Nucleation of copper beside the contact of a resistive barrier film

QUESTION

A thin conducting film lies in a copper plating electrolyte and receives its current through a contact along one edge. The film has sheet resistance Rs, and a current I′₀ per unit width passes through the contact edge. Copper nuclei form on the film by attachment of single ions to clusters, with a critical size of Nc atoms.

(a) Derive the dependence of the nucleation rate on the overpotential.
(b) Find the length over which the nucleation rate falls by a factor exp(1) away from the contact when the current in the film is nearly constant.
(c) Give a sufficient condition for the current to be nearly constant, and bound the error.
(d) Evaluate the condition for a film of finite length with Tafel kinetics.
(e) Illustrate the results for a model of copper on a TaN barrier with very high sheet resistance.

CONVENTIONS AND PREMISES

The coordinate x runs along the film from the contact edge at x = 0 to an insulated edge at x = L. Nothing varies along the width. The prime in I′ means "per unit width"; derivatives are written d/dx. The symbol e is the elementary charge, k is Boltzmann's constant and T is the temperature.

P1. The film is ohmic, its potential φ is uniform through its thickness, and Rs is the same at all x. The deposit does not change Rs during the interval considered.

P2. The electrolyte potential and the ion concentration are uniform along the film. The film potential φ_eq at which bulk copper is in equilibrium with the electrolyte is then the same at all x. The cathodic overpotential is η(x) = φ_eq − φ(x), counted positive for deposition.

P3. I′(x) is the conventional current per unit width that flows in the film towards the contact, in the direction of −x. The cathodic current density i(x) enters the film from the electrolyte. It is averaged over an area that contains many nuclei, and it is a positive, nondecreasing function of the local η.

P4. Each copper ion carries charge ze and is discharged on attachment. Clusters are dilute, and the density N₀ of free sites is uniform. Nucleation is stationary at the local η.

P5. One attachment step, from Nc to Nc + 1 atoms, limits the nucleation rate, with the same Nc over the range of η considered.

(a) NUCLEATION RATE AND OVERPOTENTIAL

Step 1. Equilibrium density of clusters.
Transferring N ions from the electrolyte into bulk copper at overpotential η changes the free energy by −Nzeη. A cluster of N atoms has an additional free energy Φ_N relative to bulk copper, from its surface and its contact with the film. Φ_N is taken as independent of η. The work of formation is therefore

W_N = Φ_N − Nzeη.

For dilute clusters, the Boltzmann distribution gives the equilibrium density

n_N = N₀ exp(−W_N/kT) = N₀ exp(−Φ_N/kT) exp(Nzeη/kT).

Step 2. Attachment frequency.
Let a fraction β of the electrical energy zeη lower the barrier for attaching one ion, with 0 < β < 1. This defines the transfer coefficient β for the transfer of the whole charge ze. The attachment frequency to a cluster of N atoms is

ω_N = ω⁰_N exp(βzeη/kT),

where ω⁰_N does not depend on η.

Step 3. Stationary flux through the sizes.
Let the actual density of clusters of size N be y_N n_N. Detailed balance at equilibrium makes the detachment rate from size N + 1 equal to ω_N n_N when y_(N+1) = 1. The net flux from N to N + 1 is therefore

J = ω_N n_N (y_N − y_(N+1)).

In the stationary state J is the same for all N. Divide by ω_N n_N and sum from N = 1 to M − 1. Single adatoms are in equilibrium with the electrolyte, so y₁ = 1. Clusters that reach the large size M are counted as nuclei and removed from the chain, so y_M = 0. The differences telescope:

J Σ 1/(ω_N n_N) = y₁ − y_M = 1.

The flux is the reciprocal of a sum of resistances. By P5 the term N = Nc dominates the sum, and hence

J = ω_Nc n_Nc.

Step 4. Rate law.
Inserting steps 1 and 2 gives

J = A exp[(Nc + β)zeη/kT], with A = N₀ ω⁰_Nc exp(−Φ_Nc/kT).

A does not depend on η. Nc comes from the density of critical clusters, and β comes from the attachment of the next ion. It is convenient to define the nucleation voltage

V_J = kT/[(Nc + β)ze].

Then J = A exp(η/V_J), and a decrease of η by V_J lowers J by a factor exp(1).

(b) DECAY LENGTH FOR NEARLY CONSTANT CURRENT

Step 5. Potential in the film.
Ohm's law for a film states that the conventional current per unit width in the direction of +x is −(1/Rs) dφ/dx. By P3 this current is −I′. Hence

dφ/dx = Rs I′, and dη/dx = −Rs I′.

The film potential is lowest at the contact, so the cathodic overpotential is largest there.

Step 6. Integration.
Let η₀ and J₀ be the values at x = 0. If I′ is replaced by its contact value I′₀, integration gives

η(x) = η₀ − Rs I′₀ x.

Substitution in the rate law gives

J(x) = A exp(η₀/V_J) exp(−Rs I′₀ x/V_J) = J₀ exp(−x/ℓ),

with

ℓ = V_J/(Rs I′₀) = kT/[(Nc + β) z e Rs I′₀].

This is the required length. Rs is in ohms (per square) and I′₀ in amperes per metre, so Rs I′₀ is in volts per metre and ℓ is in metres. At fixed I′₀ the length does not depend on A or η₀.

(c) SUFFICIENT CONDITION FOR NEARLY CONSTANT CURRENT

Step 7. Charge balance.
A strip between x and x + dx receives i dx from the electrolyte. The current leaving it towards the contact exceeds the current arriving from larger x by this amount:

I′(x) = I′(x + dx) + i dx, so dI′/dx = −i.

The edge at x = L is insulated, so I′(L) = 0 and I′(x) is the integral of i from x to L. It is not negative. By step 5, η does not increase with x, and by P3 neither does i. With i₀ = i(0), it follows that

I′₀ − i₀x ≤ I′(x) ≤ I′₀.

Step 8. Bounds on the decay.
Multiply by Rs and integrate from 0 to x:

Rs(I′₀x − i₀x²/2) ≤ η₀ − η(x) ≤ Rs I′₀ x.

Divide by V_J and define ε = i₀ℓ/I′₀. Since ln(J₀/J) = (η₀ − η)/V_J,

x/ℓ − (ε/2)(x/ℓ)² ≤ ln(J₀/J) ≤ x/ℓ.

At x = ℓ the logarithm of the fall lies between 1 − ε/2 and 1. The current is nearly constant over ℓ if ε ≪ 1: the current i₀ℓ, an upper bound on what the film collects within ℓ, is then small compared with I′₀.

Step 9. Bounds on the distance.
Let x_e be the distance at which J has fallen by exactly exp(1). The upper bound on ln(J₀/J) requires x_e ≥ ℓ. For ε ≤ 1/2 the lower bound reaches 1 at the smaller root of s − εs²/2 = 1, where s = x/ℓ. This root is

s = [1 − √(1 − 2ε)]/ε = 2/[1 + √(1 − 2ε)].

The root lies inside the film. Indeed, I′(L) = 0 in step 7 requires L ≥ I′₀/i₀ = ℓ/ε, while the first form of s shows s ≤ 1/ε. Therefore

ℓ ≤ x_e ≤ 2ℓ/[1 + √(1 − 2ε)].

(d) FINITE FILM WITH TAFEL KINETICS

Step 10. First integral.
Now let the current density follow the Tafel law along the whole film,

i = i* exp(η/V_i), with V_i = kT/(αze).

Here i* is constant, and α is the transfer coefficient of the averaged current, defined for the whole charge ze. Then di/dx = (i/V_i) dη/dx = −(Rs/V_i) i I′. Using dI′/dx = −i,

d(I′²)/dx = −2iI′ = (2V_i/Rs) di/dx.

With i_L = i(L) and I′(L) = 0, integration gives

I′² = (2V_i/Rs)(i − i_L).

Step 11. Profile.
Write i = i_L/cos²ψ with 0 ≤ ψ < π/2. The first integral becomes I′ = √(2V_i i_L/Rs) tan ψ. Inserting both forms in dI′/dx = −i gives

dψ/dx = −q, with q = √[Rs i_L/(2V_i)].

Since ψ(L) = 0, ψ = q(L − x). Eliminating i_L gives

i(x) = (2V_i q²/Rs)/cos²[q(L − x)],
I′(x) = (2V_i q/Rs) tan[q(L − x)].

With θ = qL, the contact condition I′(0) = I′₀ becomes

θ tan θ = Rs I′₀ L/(2V_i).

The left side rises continuously from 0 without bound as θ goes from 0 to π/2, so there is one root in this interval.

Step 12. The condition on the current.
At the contact, i₀ = (2V_i q²/Rs)/cos²θ and I′₀ = (2V_i q/Rs) tan θ. Therefore

ε = i₀ℓ/I′₀ = i₀V_J/(Rs I′₀²) = V_J/(2V_i sin²θ) = α/[2(Nc + β) sin²θ].

Since sin²θ < 1, ε exceeds α/[2(Nc + β)] for every film length. The current is nearly constant over ℓ when 2(Nc + β) sin²θ ≫ α. In a long film, where θ approaches π/2, this becomes 2(Nc + β) ≫ α: the nucleation rate then responds much more steeply to η than the current density does.

Step 13. Distance for a fall by exp(1).
From the Tafel law,

η₀ − η(x) = V_i ln(i₀/i) = 2V_i ln{cos[q(L − x)]/cos θ}.

Set this equal to V_J and define r = V_J/(2V_i) = α/[2(Nc + β)]. Then cos(θ − q x_e) = exp(r) cos θ, and

x_e = [θ − arccos(exp(r) cos θ)]/q,

provided that exp(r) cos θ ≤ 1. If this condition fails, J does not fall by a factor exp(1) within the film.

(e) NUMERICAL ILLUSTRATION: COPPER ON A MODEL TaN BARRIER

The film represents a TaN barrier of very high sheet resistance, in an electrolyte of Cu²⁺ ions. The results are those of the model.

Given conditions:
T = 298 K
z = 2
I′₀ = 0.2 mA/cm
L = 10 mm

Assumed model parameters:
Rs = 5000 Ω per square
Nc = 2
β = 0.5
α = 0.5
η₀ = 0.25 V

Decay length. The nucleation voltage is

V_J = kT/[(Nc + β)ze] = 5.14 mV.

The potential gradient at the contact is Rs I′₀ = 100 V/m. Dividing the first by the second gives

ℓ = 51.4 μm.

Check of the current. The Tafel voltage is V_i = 25.7 mV, so θ tan θ = 19.5, with the root θ = 1.494. The current density at the contact is i₀ = 3.92 mA/cm², and

ε = i₀ℓ/I′₀ = 0.101.

The bounds of step 9 place x_e between 51.36 μm and 54.24 μm. The Tafel profile of step 13 gives

x_e = 54.03 μm,

which lies between them and is 5.2 percent longer than ℓ.

Away from the contact, the nucleation rate of the Tafel profile falls more slowly than the constant-current exponential. The curves show J/J₀ near the contact of the model film, with T = 298 K, z = 2, I′₀ = 0.2 mA/cm, L = 10 mm, Rs = 5000 Ω per square, Nc = 2, β = 0.5 and α = 0.5. The Tafel profile stays between the exponential and the upper bound on J/J₀ from step 8, and all three lie close together down to the marked level exp(−1).

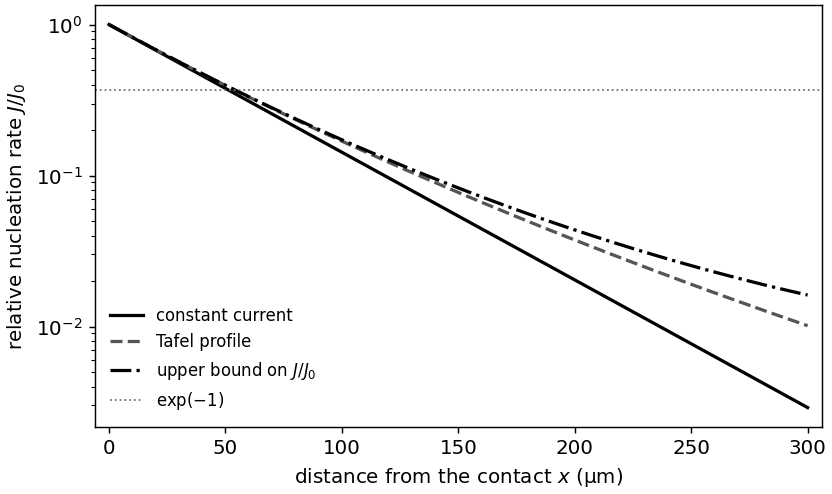

Check of the sign of η. Between the contact and the far edge the overpotential falls by 2V_i ln(1/cos θ) = 132 mV. At the far edge it is 118 mV, so η remains cathodic along the whole model film.

Answer: ℓ = kT/[(Nc + β) z e Rs I′₀] = 51.4 μm for the model barrier. Over this distance from the contact, the nucleation rate falls by a factor exp(1) in the constant-current approximation.